\section*{Co-motion functions and the SCE potential}

I work in Hartree atomic units with $N\ge2$ electrons, on a line or in three-dimensional space, whose repulsion is
\begin{equation}
W(\mathbf r_1,\dots,\mathbf r_N)=\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
The density $n$ is continuous, positive everywhere, and integrates to $N$. I write $P\to n$ when $P$ is a probability distribution of the $N$ positions, symmetric under relabelling, with $\langle\sum_i u(\mathbf r_i)\rangle_P=\int n\,u\,d\mathbf r$ for every bounded continuous $u$. I allow $P$ to be concentrated on a set of lower dimension. The functional of strictly correlated electrons (SCE) is defined by
\begin{equation}\label{eq:def}
V_{\rm SCE}[n]=\inf_{P\to n}\langle W\rangle_P .
\end{equation}
The spin-summed $|\Psi|^2$ of a wavefunction with density $n$ is one such $P$, so $V_{\rm SCE}[n]$ is a lower bound on its repulsion energy.

\subsection*{Problem 1. One position fixes all the others}

Let $\mathbf r$ be distributed as $n/N$, and put the electrons at $\mathbf f_1(\mathbf r)=\mathbf r,\ \mathbf f_2(\mathbf r),\dots,\mathbf f_N(\mathbf r)$. Take these co-motion functions to be piecewise smooth, invertible, and a group under composition, apart from sets of zero weight. Find a condition under which the density is $n$, and reduce the mean repulsion to one integral.

\paragraph{Solution.}
It suffices that each $\mathbf f_i(\mathbf r)$ is again distributed as $n/N$. By the change-of-variables formula this means
\begin{equation}\label{eq:cons}
n(\mathbf f_i(\mathbf r))\left|\det\frac{\partial\mathbf f_i}{\partial\mathbf r}\right|=n(\mathbf r).
\end{equation}
Averaging over the labels then gives a symmetric $P\to n$ without changing $W$. Its mean repulsion is
\begin{equation}
V_f=\frac12\sum_{i=1}^N\int\frac{n(\mathbf r)}{N}\sum_{j\ne i}\frac{d\mathbf r}{|\mathbf f_i(\mathbf r)-\mathbf f_j(\mathbf r)|}.
\end{equation}
In the $i$th term I substitute $\mathbf r'=\mathbf f_i(\mathbf r)$. Equation~\eqref{eq:cons} preserves the weight, and the group property turns the other positions into $\mathbf f_2(\mathbf r'),\dots,\mathbf f_N(\mathbf r')$ in some order. The $N$ terms are therefore equal, and
\begin{equation}\label{eq:Vf}
V_f=\frac12\int n(\mathbf r)\sum_{i=2}^N\frac{d\mathbf r}{|\mathbf r-\mathbf f_i(\mathbf r)|}\ \ge\ V_{\rm SCE}[n].
\end{equation}

\subsection*{Problem 2. Co-motion functions on a line}

Construct piecewise increasing maps that satisfy Eq.~\eqref{eq:cons} and keep one unit of integrated density between neighbouring electrons.

\paragraph{Solution.}
I introduce the cumulant
\begin{equation}
N_e(x)=\int_{-\infty}^x n(y)\,dy ,
\end{equation}
which rises strictly from $0$ to $N$ and so has an inverse. On an increasing branch Eq.~\eqref{eq:cons} reads $n(f_i)\,df_i=n(x)\,dx$, so $N_e(f_i(x))-N_e(x)$ is constant there. Unit spacing makes this constant $i-1$, lowered by $N$ when the cumulant would leave its range:
\begin{equation}\label{eq:f1d}
f_i(x)=N_e^{-1}\Big(\big[N_e(x)+i-1\big]\bmod N\Big).
\end{equation}
Integer shifts modulo $N$ form a cyclic group, as Problem 1 requires. With $b_k=N_e^{-1}(k)$ for $k=1,\dots,N-1$, the map $f_i$ with $i\ge2$ jumps from $+\infty$ to $-\infty$ at $x=b_{N+1-i}$. Listed from left to right, the electrons of a co-motion configuration sit at
\begin{equation}\label{eq:X}
X_i(s)=N_e^{-1}(s+i-1),\qquad 0<s<1 .
\end{equation}

\subsection*{Problem 3. A potential that certifies the minimum}

Suppose that a bounded, continuously differentiable $v$ exists for which
\begin{equation}\label{eq:E}
E(\mathbf r_1,\dots,\mathbf r_N)=W-\sum_{i=1}^N v(\mathbf r_i)
\end{equation}
takes its global minimum $E_0$ at every co-motion configuration. Show that $V_f=V_{\rm SCE}[n]$, relate $v$ to the functional derivative, and find $\nabla v$.

\paragraph{Solution.}
For any density $n'$ of $N$ electrons and any $P'\to n'$,
\begin{equation}
\langle W\rangle_{P'}=\langle E\rangle_{P'}+\int n'v\,d\mathbf r\ \ge\ E_0+\int n'v\,d\mathbf r .
\end{equation}
For $n'=n$ the co-motion distribution attains this bound, so it is a minimiser in Eq.~\eqref{eq:def}:
\begin{equation}\label{eq:dual}
V_{\rm SCE}[n]=V_f=E_0+\int n\,v\,d\mathbf r .
\end{equation}
Taking the infimum over $P'$ and subtracting Eq.~\eqref{eq:dual}, I get
\begin{equation}
V_{\rm SCE}[n']-V_{\rm SCE}[n]\ \ge\ \int (n'-n)\,v\,d\mathbf r .
\end{equation}
Now I set $n'=n+\epsilon\,\delta n$ with $\int\delta n\,d\mathbf r=0$ and let $\epsilon$ approach zero from both sides. Whenever the derivative with respect to $\epsilon$ exists, the two inequalities force it to equal $\int v\,\delta n\,d\mathbf r$. In this sense $v$ is the SCE potential $v_{\rm SCE}=\delta V_{\rm SCE}/\delta n$. Variations at fixed $N$ leave an additive constant free, and I fix it by requiring $v_{\rm SCE}\to0$ at infinity.

At a minimum the gradient of $E$ with respect to the first position vanishes, which gives
\begin{equation}\label{eq:force}
\nabla v_{\rm SCE}(\mathbf r)=-\sum_{i=2}^N\frac{\mathbf r-\mathbf f_i(\mathbf r)}{|\mathbf r-\mathbf f_i(\mathbf r)|^3}.
\end{equation}
With my sign convention, $-\nabla v_{\rm SCE}$ is the repulsive force of the partners, and $-v_{\rm SCE}$ is the external potential that holds the configuration in equilibrium.

\subsection*{Problem 4. The tail and the proof of minimality on a line}

Define $v$ by Eq.~\eqref{eq:force} with the maps~\eqref{eq:f1d}. Find its behaviour at large $|x|$ and verify the hypothesis of Problem 3.

\paragraph{Solution.}
On the line Eq.~\eqref{eq:force} becomes
\begin{equation}\label{eq:F}
v'(x)=-F(x),\qquad F(x)=\sum_{i=2}^N\frac{\operatorname{sgn}(x-f_i(x))}{(x-f_i(x))^2}.
\end{equation}
The force $F$ is continuous across the jumps, because the contribution of a partner vanishes as it recedes to infinity. For $x\to\pm\infty$, Eq.~\eqref{eq:f1d} gives $f_i\to b_{i-1}$. All $N-1$ partners then stay at finite positions, so $F=(N-1)\operatorname{sgn}(x)/x^2+O(|x|^{-3})$ and $v$ is bounded, with a limit at each end.

For an arbitrary configuration $x_1<\dots<x_N$, let $F_i$ be the rightward force on electron $i$ from the others. Then
\begin{equation}\label{eq:dE}
\frac{\partial E}{\partial x_i}=F(x_i)-F_i .
\end{equation}
On the configurations~\eqref{eq:X} the group property makes each of these derivatives zero, so $E$ has a constant value $E_0$ along them. The limit $s\to0$ leaves electrons at $b_1,\dots,b_{N-1}$ and sends one to $-\infty$. The limit $s\to1$ leaves electrons at the same points and sends one to $+\infty$. Equality of the two energies gives $v(-\infty)=v(+\infty)$. I can set both to zero, and integration of Eq.~\eqref{eq:F} yields
\begin{equation}\label{eq:tail}
v(x)=\frac{N-1}{|x|}+O(x^{-2}).
\end{equation}

To show that $E_0$ is the global minimum, I give each electron the label $t_i=N_e(x_i)-i+1$. The configuration has the form~\eqref{eq:X} when all labels agree. If $t_i$ is the largest label, then for every $j$
\begin{equation}
N_e(x_j)\le N_e(x_i)+j-i .
\end{equation}
The right side, taken modulo $N$, is the cumulant of a co-motion partner of $x_i$, and I compare that partner with electron $j$. For $j<i$ the partner lies on the left of $x_i$, at least as close as $x_j$, and pushes to the right at least as hard. For $j>i$ it either lies at least as far to the right as $x_j$ and pushes to the left no harder, or it has wrapped round to the left and pushes to the right. Hence $F(x_i)\ge F_i$, and Eq.~\eqref{eq:dE} gives $\partial E/\partial x_i\ge0$. The mirror argument gives $\partial E/\partial x_i\le0$ for the smallest label.

Since $t_1>0$ and $t_N<1$, some $s$ in $(0,1)$ lies between the smallest and the largest label. I lower the largest labels together until they reach $s$, taking along each label they meet, and then raise the smallest to $s$ in the same way. The electrons keep their order, $E$ does not increase, and the path ends on a co-motion configuration. Thus $E\ge E_0$. By Problem 3 the maps~\eqref{eq:f1d} are minimising and $v=v_{\rm SCE}$.

\subsection*{Problem 5. Two electrons in a spherical density}

Find the co-motion function, the energy and the potential for a spherical density with $N=2$, and prove minimality.

\paragraph{Solution.}
The cumulant is now $N_e(r)=\int_0^r4\pi t^2n(t)\,dt$. I try a partner on the opposite side of the centre, $\mathbf f_2(\mathbf r)=-f(r)\,\mathbf r/r$, with $f$ decreasing from $\infty$ to $0$. The modulus of the Jacobian is $f^2|f'|/r^2$, so Eq.~\eqref{eq:cons} becomes
\begin{equation}
4\pi f^2n(f)\,df=-4\pi r^2n(r)\,dr .
\end{equation}
The sum $N_e(f)+N_e(r)$ is therefore constant, and the limit $r\to0$ shows that it equals $2$:
\begin{equation}\label{eq:fsph}
f(r)=N_e^{-1}\big(2-N_e(r)\big).
\end{equation}
This map obeys $f(f(r))=r$, which supplies the group property. The electrons are a distance $r+f(r)$ apart, and Eqs.~\eqref{eq:Vf} and~\eqref{eq:force} give
\begin{equation}\label{eq:sph}
V_f=\frac12\int\frac{n(r)}{r+f(r)}\,d^3r,\qquad \frac{dv}{dr}=-\frac{1}{[r+f(r)]^2}.
\end{equation}
One of $r$ and $f(r)$ is at least $N_e^{-1}(1)$, so the slope is bounded. As $r\to\infty$ the partner approaches the centre, and with $v(\infty)=0$ I find $rv(r)\to1=N-1$. Thus $v$ is bounded too.

For any two positions the triangle inequality $|\mathbf r_1-\mathbf r_2|\le r_1+r_2$ gives
\begin{equation}
E\ge G(r_1,r_2)=\frac{1}{r_1+r_2}-v(r_1)-v(r_2),
\end{equation}
with equality for opposite directions. Differentiating,
\begin{equation}
\frac{\partial G}{\partial r_2}=\frac{1}{[r_2+f(r_2)]^2}-\frac{1}{(r_1+r_2)^2}.
\end{equation}
This has the sign of $r_1-f(r_2)$, which is the sign of $r_2-f(r_1)$ because $f$ is decreasing and its own inverse. At fixed $r_1$ the minimum of $G$ is therefore at $r_2=f(r_1)$. Along this curve both partial derivatives vanish, so $G$ is constant, and $r_1\to\infty$ gives its value $E_0=-v(0)$. The hypothesis of Problem 3 holds, and Eq.~\eqref{eq:sph} gives $V_{\rm SCE}$ and $dv_{\rm SCE}/dr$.

\subsection*{Problem 6. The Lorentzian density: map and energy}

Find the co-motion function and $V_{\rm SCE}$ for two electrons on a line with
\begin{equation}\label{eq:lor}
n(x)=\frac{2}{\pi(1+x^2)} .
\end{equation}

\paragraph{Solution.}
The cumulant is $N_e(x)=1+(2/\pi)\arctan x$, so $b_1=0$. For $f=f_2$, Eq.~\eqref{eq:f1d} lowers the cumulant by one when $x>0$ and raises it by one when $x<0$. Hence $\arctan f=\arctan x-(\pi/2)\operatorname{sgn}x$, and on both half-lines
\begin{equation}
f(x)=-\frac1x,\qquad |x-f(x)|=\frac{1+x^2}{|x|}.
\end{equation}
The electrons are on opposite sides of the origin, and their distance takes its least value, $2$, at $x=\pm1$. Equation~\eqref{eq:Vf}, an equality by Problem 4, gives
\begin{equation}\label{eq:Vlor}
V_{\rm SCE}=\frac12\int_{-\infty}^{\infty}\frac{n(x)\,|x|}{1+x^2}\,dx=\frac2\pi\int_0^\infty\frac{x\,dx}{(1+x^2)^2}=\frac1\pi ,
\end{equation}
or 0.3183 hartree. The reflection $x\mapsto-x$ also satisfies Eq.~\eqref{eq:cons}, but its energy $\frac14\int n\,dx/|x|$ diverges at the origin. Conservation of the density is therefore not sufficient to select the minimising map.

\subsection*{Problem 7. The Lorentzian density: potential}

Find $v_{\rm SCE}$ for the density~\eqref{eq:lor}. Check the tail, the constancy of $E$, Eq.~\eqref{eq:dual}, and the response of the energy to a change of width.

\paragraph{Solution.}
Since $x-f(x)$ has the sign of $x$, Eq.~\eqref{eq:F} reads
\begin{equation}\label{eq:slope}
v_{\rm SCE}'(x)=-\operatorname{sgn}(x)\,\frac{x^2}{(1+x^2)^2}.
\end{equation}
An antiderivative of $x^2/(1+x^2)^2$ is $\frac12[\arctan x-x/(1+x^2)]$. Integrating inward from infinity, I obtain
\begin{equation}\label{eq:vlor}
v_{\rm SCE}(x)=\frac12\left[\frac\pi2-\arctan|x|+\frac{|x|}{1+x^2}\right].
\end{equation}
Its maximum is $v_{\rm SCE}(0)=\pi/4$, or 0.7854 hartree. Expanding Eq.~\eqref{eq:slope} and integrating term by term gives $\pi/4-|x|^3/3+O(|x|^5)$ near the origin and $1/|x|-2/(3|x|^3)+O(|x|^{-5})$ far away, in agreement with Eq.~\eqref{eq:tail} for $N=2$.

Under $|x|\to1/|x|$ the fraction in Eq.~\eqref{eq:vlor} is unchanged, while $\arctan|x|+\arctan(1/|x|)=\pi/2$. Therefore
\begin{equation}
v_{\rm SCE}(x)+v_{\rm SCE}(f(x))=\frac\pi4+\frac{1}{|x-f(x)|},\qquad E_0=-\frac\pi4 .
\end{equation}
The table shows this balance at four chosen positions, with lengths in bohr and energies in hartree.

How does $E$ stay constant as one electron moves outward and its partner at $f(x)=-1/x$ comes in from infinity? I plot the two potentials, the repulsion $W$ and $E$ for the Lorentzian density against $x>0$ on a logarithmic axis, where exchanging the two distances from the origin is a reflection about $x=1$. As $v_{\rm SCE}(x)$ falls from $\pi/4$ towards zero, $v_{\rm SCE}(f(x))$ rises as its mirror image, and their sum exceeds $W$ by the same amount everywhere, so $E$ stays at $E_0=-0.7854$ hartree.

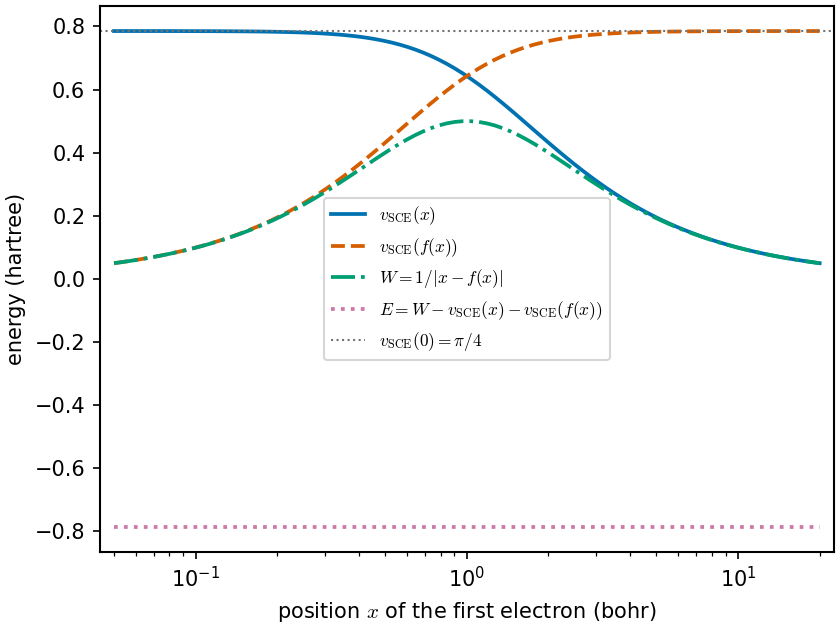

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ & $f(x)$ & $W$ & $v_{\rm SCE}(x)$ & $v_{\rm SCE}(f)$ & $E$\\
\hline
1 & $-1.00$ & 0.5000 & 0.6427 & 0.6427 & $-0.7854$\\
2 & $-0.50$ & 0.4000 & 0.4318 & 0.7536 & $-0.7854$\\
5 & $-0.20$ & 0.1923 & 0.1949 & 0.7829 & $-0.7854$\\
10 & $-0.10$ & 0.0990 & 0.0993 & 0.7851 & $-0.7854$\\
\hline
\end{tabular}
\end{center}

With $x=\tan\theta$ the weight is $n\,dx=(2/\pi)\,d\theta$, so
\begin{equation}
\int_{-\infty}^{\infty} n\,v_{\rm SCE}\,dx=\frac2\pi\int_0^{\pi/2}\left(\frac\pi2-\theta+\sin\theta\cos\theta\right)d\theta=\frac\pi4+\frac1\pi .
\end{equation}
Adding $E_0$, as Eq.~\eqref{eq:dual} prescribes, returns the energy~\eqref{eq:Vlor}.

For the last check I stretch the density to $n_a(x)=n(x/a)/a$ with $a>0$. Stretching all positions maps the distributions $P\to n$ one-to-one onto those for $n_a$ and divides $W$ by $a$. Hence $V_{\rm SCE}[n_a]=1/(\pi a)$, whose derivative at $a=1$ is $-1/\pi$. The density changes there at the rate $\partial_a n_a=-(xn)'$, and an integration by parts gives
\begin{equation}
\int_{-\infty}^{\infty} v_{\rm SCE}\,\partial_a n_a\big|_{a=1}\,dx=\int_{-\infty}^{\infty} x\,n\,v_{\rm SCE}'\,dx=-\frac4\pi\int_0^\infty\frac{x^3\,dx}{(1+x^2)^3}=-\frac1\pi .
\end{equation}
The potential~\eqref{eq:vlor}, built from the force of a single partner at $-1/x$, thus reproduces the first-order change of $V_{\rm SCE}$ with the width of the Lorentzian.